\paragraph{On the statement.} For an n-channel device with $V_{DS}\ge 0$, the roll-off law reads
\begin{equation}
\Delta V_{th}=V_{th}(L)-V_{th}(\infty)\simeq-2\sqrt{A(A+V_{DS})}\;e^{-L/2\ell},\qquad A=V_{bi}-\phi_{th}>0 .
\end{equation}
Here $V_{bi}$ is the potential at the source end, and threshold means that the minimum of the channel potential $\phi(x)$ equals a fixed $\phi_{th}$.

\paragraph{On the scale length.} Take an undoped fin of thickness $t_f$ between two side gates, with $\phi$ uniform across the fin and mobile charge and top gate omitted. Gauss's law for a slice gives
\begin{equation}
\ell^2\phi''=\phi-\phi_L,\qquad \ell^2=\frac{\epsilon_s t_f t_{ox}}{2\epsilon_{ox}},
\end{equation}
where $\phi_L$ equals the gate voltage plus a constant. Hence $\Delta V_{th}=-s$ with $s=\phi_{th}-\phi_L$ at threshold.

\paragraph{On ``a minimum inside the channel''.} This needs no extra premise. At threshold the ends lie above the minimum by $A$ and $B=A+V_{DS}$, both positive. Around the minimum $x_0$, $\phi-\phi_L=s\cosh[(x-x_0)/\ell]$, with $s>0$ because the potential rises towards the ends. The end values give
\begin{equation}
\sqrt{\frac{A}{s}}=\sqrt2\,\sinh\frac{x_0}{2\ell},\qquad \sqrt{\frac{B}{s}}=\sqrt2\,\sinh\frac{L-x_0}{2\ell}.
\end{equation}
Since $\sinh^2(\alpha+\beta)=\sinh^2\alpha+\sinh^2\beta+2\sinh\alpha\,\sinh\beta\,\cosh(\alpha+\beta)$,
\begin{equation}
s=\frac{1}{S^2}\left[\frac{A+B}{2}+C\sqrt{AB}\right],\qquad C=\cosh\frac{L}{2\ell},\quad S=\sinh\frac{L}{2\ell}.
\end{equation}

\paragraph{On dimensions.} The ratio $s/A$ depends on $L/\ell$ and $V_{DS}/A$ alone. At fixed voltages and permittivities, halving $L$ at constant roll-off requires a quarter of $t_f t_{ox}$.

\paragraph{On length.} With $\eta=e^{-L/2\ell}$, the long and short limits are
\begin{align}
s&=2\sqrt{AB}\,\eta+2(A+B)\eta^2+O(\eta^3), & L&\gg\ell,\\
s&=\frac{2(\sqrt A+\sqrt B)^2\ell^2}{L^2}-\frac{A+B-\sqrt{AB}}{6}+O(L^2/\ell^2), & L&\ll\ell.
\end{align}
The first two long-channel terms are equal at
\begin{equation}
L_c=2\ell\ln\frac{A+B}{\sqrt{AB}} .
\end{equation}
The exponential law therefore needs $\eta\ll\sqrt{AB}/(A+B)$, a condition that tightens as $V_{DS}/A$ grows.

\paragraph{On drain bias.} At fixed $L$,
\begin{align}
s&=\frac{V_{DS}/2+A}{C-1}-\frac{C\,V_{DS}^2}{8AS^2}+\dots, & V_{DS}&\ll A,\\
s&=\frac{C\sqrt{AV_{DS}}}{S^2}\left[1+\frac{A/V_{DS}}{2}+\frac{\sqrt{V_{DS}}}{2\sqrt A\,C}+\dots\right], & A&\ll V_{DS}\ll4AC^2,\\
s&=\frac{1}{S^2}\left[\frac{V_{DS}}{2}+C\sqrt{AV_{DS}}+A+\dots\right], & V_{DS}&\gg4AC^2.
\end{align}
Small $A$ at fixed $V_{DS}$ is the last regime, large $A$ the first. For $L\gg\ell$ the exponential law has the slope $-dV_{th}/dV_{DS}=\eta\sqrt{A/(A+V_{DS})}$, whose limits $\eta$ and $\eta\sqrt{A/V_{DS}}$ meet at $V_{DS}=A$. The square-root and linear terms meet at $V_{DS}=4AC^2$.

\paragraph{On an 18 nm gate.} Set $L=18$ nm, equal to the gate length. Silicon has relative permittivity 11.7 at 300 K (compiled value, Ioffe Institute). Assumed model parameters are $t_f=6$ nm, $t_{ox}=1$ nm, relative oxide permittivity 3.9, $A=0.4$ V and $V_{DS}=0.7$ V. Then $\ell=3$ nm and $L_c=4.90$ nm, so $L>L_c$. The bias lies between the crossovers $A$ and $4AC^2=162$ V.

\begin{center}
\begin{tabular}{lr}
Quantity & Value (mV)\\
\hline
$\Delta V_{th}$, exponential law & $-66.1$\\
$\Delta V_{th}$, first two long-channel terms & $-73.5$\\
$\Delta V_{th}$, closed form & $-74.0$\\
$\Delta V_{th}$, closed form, $V_{DS}=0$ & $-44.1$
\end{tabular}
\end{center}

In this model, drain bias thus lowers the threshold by 29.9 mV, the difference of the last two rows.

The exponential law falls increasingly short of the closed form as the gate gets shorter, and the second long-channel term recovers only part of the gap. The curves show $-\Delta V_{th}$ against $L$ on a logarithmic scale, with $A=0.4$ V, $V_{DS}=0.7$ V and $\ell=3$ nm held fixed. The vertical line marks $L_c$, where the first two long-channel terms are equal.

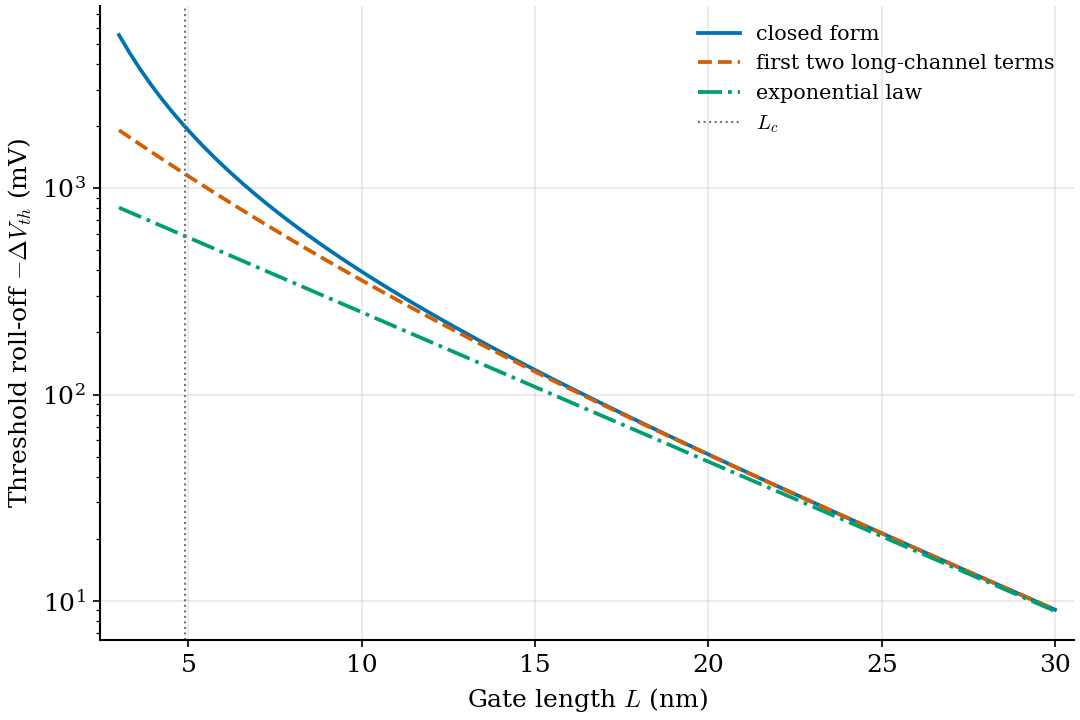

